The GKSL theorem for an N-level system, with comments in the margin

Premises and statement

The Hilbert space is ℂ^N, with finite N ≥ 2 and an orthonormal basis |k⟩. All maps act linearly on complex N×N matrices. A dagger marks the adjoint, {X,Y} = XY + YX, 𝟙 is the unit matrix and id is the identity map. X ≥ 0 means that X is Hermitian with no negative eigenvalue. We set ħ = 1, so a Hamiltonian is an angular frequency.

A dynamical semigroup is a family of maps Λ_t, t ≥ 0, with four properties.

(P1) Λ₀ = id and Λ_(t+s) = Λ_t Λ_s.
(P2) Λ_t is continuous in t.
(P3) Tr Λ_t ρ = Tr ρ for every matrix ρ.
(P4) Λ_t is completely positive: for an auxiliary system of any finite dimension, Λ_t ⊗ id takes matrices ≥ 0 to matrices ≥ 0.

Fix F₀ = 𝟙/√N and complete it to a basis of matrices with Tr(F_α† F_β) = δ_αβ. The indices α, β run from 0 to N² − 1, and i, j run from 1 to N² − 1. Orthogonality to F₀ makes each F_i traceless. The F_i need not be Hermitian.

The theorem of Gorini, Kossakowski, Sudarshan and Lindblad (GKSL) states that Λ_t is a dynamical semigroup if and only if Λ_t = exp(tL) with

Lρ = −i[H,ρ] + Σ_ij c_ij (F_i ρ F_j† − ½{F_j† F_i, ρ}),   (1)

where H = H† and c ≥ 0. With Tr H = 0 the pair (H, c) is unique for the chosen basis, and L can be written with at most N² − 1 jump operators.

Comment 1. At "exp(tL)": why a derivative exists

Differentiability follows from (P1) and (P2). Put V = ∫₀^τ Λ_s ds. By continuity V/τ tends to id as τ → 0. The determinant is continuous, so V is invertible for a small enough τ > 0. The semigroup law gives

Λ_t V = ∫_t^(t+τ) Λ_s ds.

The right side is an integral of a continuous function and can be differentiated with respect to its limits. Multiplying by V⁻¹ shows that Λ_t is differentiable. Call its right derivative at t = 0 the generator L. Differentiating (P1) with respect to t at t = 0 gives dΛ_s/ds = LΛ_s. This linear system with constant coefficients and initial value id has the single solution Λ_s = exp(sL).

Comment 2. At the double sum: every map has such an expansion

Take a second copy of the system and the unnormalised vector |Ω⟩ = Σ_k |k⟩⊗|k⟩. To a matrix X assign the vector |X⟫ = (X⊗𝟙)|Ω⟩. Then ⟪X|Y⟫ = Tr(X†Y), so the N² vectors |F_α⟫ are an orthonormal basis of the doubled space. To a map Φ assign its Choi matrix

J(Φ) = (Φ⊗id)(|Ω⟩⟨Ω|) = Σ_kl Φ(|k⟩⟨l|) ⊗ |k⟩⟨l|.   (2)

This matrix lists the images of all the basis matrices |k⟩⟨l|, and those images can be chosen freely. The correspondence between Φ and J(Φ) is therefore linear and one-to-one onto all N²×N² matrices.

The map ρ ↦ F_α ρ F_β† has the Choi matrix |F_α⟫⟪F_β|. Expanding J(Φ) in these dyads gives

Φρ = Σ_αβ χ_αβ F_α ρ F_β†,   χ_αβ = ⟪F_α|J(Φ)|F_β⟫.   (3)

The coefficients are unique, since they are the matrix elements of J(Φ) in an orthonormal basis.

Comment 3. At "completely positive": one matrix decides

A map Φ is completely positive if and only if its matrix χ is ≥ 0.

Suppose that Φ is completely positive. Since |Ω⟩⟨Ω| ≥ 0, equation (2) gives J(Φ) ≥ 0, and hence χ ≥ 0.

Suppose conversely that χ ≥ 0. Its spectral decomposition is χ_αβ = Σ_q λ_q u_αq u_βq*, with λ_q ≥ 0. Inserting this into (3) gives

Φρ = Σ_q X_q ρ X_q†,   X_q = √λ_q Σ_α u_αq F_α.

For a matrix Z ≥ 0 on the system and any auxiliary system, each term (X_q⊗𝟙) Z (X_q⊗𝟙)† is ≥ 0. So Φ is completely positive, as is any map written as such a sum.

By the definition, sums and compositions of completely positive maps are completely positive. So are their limits, and their integrals over a parameter, because χ depends linearly and continuously on Φ and the inequality v†χv ≥ 0 survives a limit.

Comment 4. At "c ≥ 0": why this block is positive

Let Λ_t be a dynamical semigroup and χ(t) its matrix in (3). Since ρ = N F₀ρF₀†, the initial value has χ₀₀(0) = N and all other entries zero. By Comment 1 the derivative a = dχ/dt at t = 0 exists, and

Lρ = Σ_αβ a_αβ F_α ρ F_β†.   (4)

The matrix a is Hermitian, being a limit of the Hermitian matrices [χ(t) − χ(0)]/t. Define c as its block without row 0 and column 0, so that c_ij = a_ij. In this block χ(0) vanishes. For any vector v we thus have

Σ_ij v_i* c_ij v_j = lim (1/t) Σ_ij v_i* χ_ij(t) v_j ≥ 0,

where t → 0 from above and Comment 3 supplies the sign. Hence c ≥ 0.

The argument does not extend to the whole of a, because χ₀₀ starts from N and can decrease. Indeed, (2) and (P3) give Tr χ(t) = Tr J(Λ_t) = N, so Tr a = 0 and a₀₀ = −Tr c.

Comment 5. At the commutator and the factor ½: where they come from

The terms of (4) with an index 0 multiply ρ by a matrix on one side at most. Collect them by defining

K = (a₀₀/2N) 𝟙 + (1/√N) Σ_i a_i0 F_i.

Because a₀₀ is real and a_0i = a_i0*, equation (4) becomes

Lρ = Kρ + ρK† + Σ_ij c_ij F_i ρ F_j†.   (5)

Split K = G − iH into the Hermitian matrices G = (K + K†)/2 and H = i(K − K†)/2. Then

Kρ + ρK† = −i[H,ρ] + {G,ρ}.

The trace Tr K = a₀₀/2 is real, so this H is traceless.

Differentiating (P3) gives Tr Lρ = 0. By the cyclic property the commutator has zero trace, and what remains is

Tr[(2G + Σ_ij c_ij F_j† F_i) ρ] = 0 for every ρ.

Choosing ρ = |l⟩⟨k| picks out each entry of the bracket in turn, so

G = −½ Σ_ij c_ij F_j† F_i.

Substitution into (5) gives (1), which proves necessity. The order F_j† F_i comes from moving F_j† round the trace, and the ½ from the two sides on which G acts.

This comment used two properties of L: that a is Hermitian and that Tr Lρ = 0. Any map with these two properties has the form (1) with a Hermitian c, whatever the signs of its eigenvalues.

Comment 6. At "jump operators": diagonalising c

Let c ≥ 0 have rank r. Write c_ij = Σ_q γ_q u_iq u_jq*, with q = 1, …, r, eigenvalues γ_q > 0 and orthonormal eigenvectors. Define A_q = Σ_i u_iq F_i. These matrices are traceless and orthonormal, because the F_i and the eigenvectors are. With the abbreviation

D[A]ρ = AρA† − ½{A†A, ρ},

equation (1) becomes

Lρ = −i[H,ρ] + Σ_q γ_q D[A_q]ρ.   (6)

The A_q are the jump operators and the γ_q their rates. The matrix c has N² − 1 rows, so r ≤ N² − 1.

Comment 7. At "if": from the generator to finite times

Now start from (1) with H = H† and c ≥ 0, and set Λ_t = exp(tL). The exponential satisfies (P1) and (P2). The cyclic property gives Tr Lρ = 0 for every ρ, so the time derivative of Tr Λ_t ρ vanishes and (P3) holds.

For (P4), use (6) to split L = L₀ + R, with

L₀ρ = Kρ + ρK†,   K = −iH − ½ Σ_q γ_q A_q† A_q,
Rρ = Σ_q γ_q A_q ρ A_q†.

By Comment 3, R is completely positive, since the γ_q are positive. So is exp(tL₀), since it sends ρ to exp(tK) ρ exp(tK)†, as differentiation confirms.

The two parts need not commute. The derivative of exp((t − s)L₀) exp(sL) with respect to s is exp((t − s)L₀) R exp(sL). Integrating it from 0 to t gives

Λ_t = exp(tL₀) + ∫₀^t exp((t − s)L₀) R Λ_s ds.   (7)

Solve (7) by iteration:

T₀(t) = exp(tL₀),   T_(n+1)(t) = ∫₀^t exp((t − s)L₀) R T_n(s) ds.

Each T_n is built from completely positive maps by composition and integration, and is therefore completely positive. In an operator norm, induction on n gives

‖T_n(t)‖ ≤ exp(t‖L₀‖) (t‖R‖)ⁿ/n!.

The series Σ_n T_n(t) thus converges uniformly on bounded time intervals, and its sum satisfies (7). Differentiating (7) shows that this sum obeys dΛ_t/dt = LΛ_t with initial value id, so it equals exp(tL). As a limit of completely positive maps it is completely positive. This proves sufficiency.

Comment 8. At "unique": what is fixed, and by what

Take any representation (1) of a given L, with H and c Hermitian. The commutator and the anticommutator multiply ρ from one side at a time. When they are expanded as in (3), each of their terms has F₀ on the other side, so they contribute to row 0 and column 0 alone. The remaining block is c. By the uniqueness of (3),

c_ij = ⟪F_i|J(L)|F_j⟫ = Σ_kl ⟨k|F_i† L(|k⟩⟨l|) F_j|l⟩.   (8)

So L determines c. Two representations can then differ just in their Hamiltonians H and H′, with [H − H′, ρ] = 0 for every ρ. A matrix that commutes with every |k⟩⟨l| is a multiple of 𝟙. If both Hamiltonians are traceless, that multiple is zero.

Another traceless orthonormal basis has the form F′_i = Σ_j U_ji F_j with U unitary. The double sum in (1) is unchanged when c′ = U†cU. Hence H, the eigenvalues of c and its rank do not depend on the basis.

Positivity of c was not used here. A negative eigenvalue of c therefore cannot be removed by another choice of H or of the basis, and it rules out a dynamical semigroup.

Comment 9. At "traceless" and "at most": longer lists reduce

Suppose L is given as −i[H₀, ·] + Σ_p D[B_p], with a Hermitian H₀ and any M matrices B_p, whose rates are absorbed into them. Write each as B = B̃ + b𝟙 with b = Tr B/N. On expanding D[B], the terms in |b|² cancel and the terms linear in b form a commutator:

D[B]ρ = D[B̃]ρ − i[ΔH, ρ],   ΔH = (i/2)(b* B̃ − b B̃†).   (9)

ΔH is Hermitian and traceless. The trace of a jump operator can thus be traded for a Hamiltonian term, and requiring traceless F_i removes this freedom.

Next expand B̃_p = Σ_i W_ip F_i. Comparison with (1) gives c = WW†, where W has M columns, so r ≤ M. No list is shorter than r, and (6) has length r. The least number of jump operators is therefore the rank of c. It reaches N² − 1 when c is positive definite.

The list itself is not unique: replacing W by WU, with U a unitary M×M matrix, mixes the B̃_p and leaves c unchanged.

Comment 10. At "completely": positivity is a weaker premise

For N = 2 let Lρ = g(ρᵀ − ρ), with g > 0 and ρᵀ the transpose. Transposing twice gives the identity, so

exp(tL)ρ = exp(−gt) [ρ cosh(gt) + ρᵀ sinh(gt)].

This is a convex combination of ρ and ρᵀ, which have the same eigenvalues. It takes density matrices to density matrices at all t ≥ 0.

Transposition reverses the sign of the Pauli matrix σ_y and leaves 𝟙, σ_x and σ_z unchanged. Checking on these four matrices gives

ρᵀ = ½(ρ + σ_x ρ σ_x − σ_y ρ σ_y + σ_z ρ σ_z).

In the basis σ_x/√2, σ_y/√2, σ_z/√2 we read off c = g diag(1, −1, 1). By Comment 8 the semigroup is not completely positive. The theorem would thus be false if (P4) were replaced by positivity on the system alone.

Numerical illustration: the three lowest levels of a transmon

Model the transmon by the levels |0⟩, |1⟩, |2⟩, with projectors Π_m = |m⟩⟨m| and H₀ = diag(0, ω₁, ω₂). Assume the generator

Lρ = −i[H₀,ρ] + κ₁ D[|0⟩⟨1|]ρ + κ₂ D[|1⟩⟨2|]ρ − Σ_mn φ_mn Π_m ρ Π_n.   (10)

Here κ₁ and κ₂ are positive relaxation rates. The pure dephasing rates satisfy φ_mn = φ_nm ≥ 0 and φ_mm = 0. The theorem decides which of these rates are compatible with complete positivity.

Choose

F₁ = diag(1, 0, −1)/√2,   F₂ = diag(1, −2, 1)/√6,   F₃ = |0⟩⟨1|,   F₄ = |1⟩⟨2|,

and take the other four off-diagonal matrices |m⟩⟨n| as F₅ to F₈. Relaxation gives c₃₃ = κ₁ and c₄₄ = κ₂.

For the dephasing term insert Π_m = Σ_α (F_α)_mm F_α, with α = 0, 1, 2. The resulting coefficient matrix is real and symmetric, and the term has zero trace because φ_mm = 0. Comment 5 therefore applies. Its K is real and diagonal, so dephasing adds nothing to H. For i, j = 1, 2 we find c_ij = −Σ_mn (F_i)_mm φ_mn (F_j)_nn, that is,

c₁₁ = φ₀₂,   c₂₂ = (2φ₀₁ + 2φ₁₂ − φ₀₂)/3,   c₁₂ = c₂₁ = (φ₀₁ − φ₁₂)/√3.

All other entries of c vanish. This 2×2 block has the eigenvalues

γ± = (φ₀₁ + φ₁₂ + φ₀₂)/3 ± (2/3)√(φ₀₁² + φ₁₂² + φ₀₂² − φ₀₁φ₁₂ − φ₁₂φ₀₂ − φ₀₂φ₀₁).

Their sum is not negative, and their product is

γ₊γ₋ = (φ₊ − φ₀₂)(φ₀₂ − φ₋)/3,   φ± = (√φ₀₁ ± √φ₁₂)².

Hence (10) generates a dynamical semigroup if and only if

φ₋ ≤ φ₀₂ ≤ φ₊.   (11)

All the following parameters are assumed, and the results belong to the model. Take the transition frequencies ω₁/2π = 5 GHz and (ω₂ − ω₁)/2π = 4.75 GHz. Take the rates κ₁ = 20 ms⁻¹, κ₂ = 40 ms⁻¹, φ₀₁ = 10 ms⁻¹, φ₁₂ = 20 ms⁻¹ and φ₀₂ = 40 ms⁻¹.

The unique traceless Hamiltonian is H = H₀ − (Tr H₀/3)𝟙, or

H/2π = diag(−4.92, 0.0833, 4.83) GHz.

Condition (11) allows φ₀₂ between 1.72 ms⁻¹ and 58.3 ms⁻¹, and the assumed value lies inside. The nonzero eigenvalues of c are κ₁, κ₂, γ₊ = 41.0 ms⁻¹ and γ₋ = 5.69 ms⁻¹. The model needs four jump operators, against the bound N² − 1 = 8.

Now raise φ₀₂ to an assumed 80 ms⁻¹, which is above φ₊. Every coherence still decays, but γ₋ = −7.05 ms⁻¹ is negative.

The consequence can be computed at a finite time. With ω₀ = κ₀ = 0, equation (10) multiplies each off-diagonal |m⟩⟨n| by

Q_mn(t) = exp[−i(ω_m − ω_n)t − ½(κ_m + κ_n)t − φ_mn t].

For m = n the same expression is the probability of remaining in level m, and the lost population goes to lower levels. By (2), J(Λ_t) then consists of the 3×3 block Q on the vectors |m⟩⊗|m⟩ and a diagonal remainder of transition probabilities and zeros. A diagonal unitary transformation removes the phases from Q, so its eigenvalues do not depend on the frequencies.

The matrix J(Λ_t)/3 is what Λ_t ⊗ id makes of the normalised entangled state |Ω⟩/√3 of the transmon and an idle three-level partner. At t = 0.005 ms the lowest eigenvalue of Q/3 is 0.00919 for φ₀₂ = 40 ms⁻¹, and −0.00647 for φ₀₂ = 80 ms⁻¹. The generator that violates c ≥ 0 assigns a negative probability to a measurement outcome on the pair.

The lowest eigenvalue of Q/3 is plotted against time for φ₀₂ = 40 ms⁻¹, for the boundary value φ₊ = 58.3 ms⁻¹ and for 80 ms⁻¹, with κ₁, κ₂, φ₀₁ and φ₁₂ held at their assumed values. It starts from zero with a slope that has the sign of γ₋: it rises inside the range (11), starts flat at the boundary and dips below zero beyond it. The lowest curve turns positive again at later times, but (P4) must hold at every t, so the early dip is enough to rule out a dynamical semigroup.

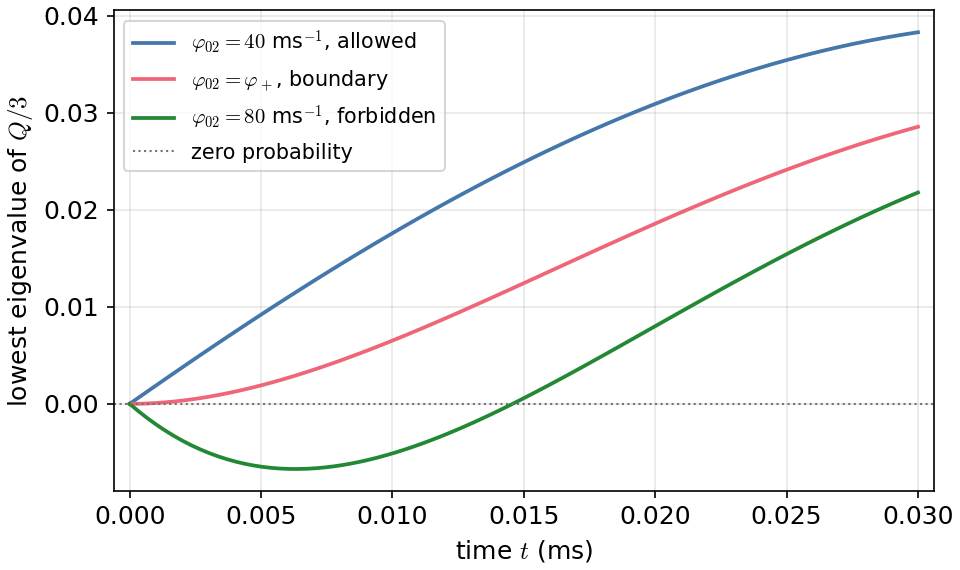

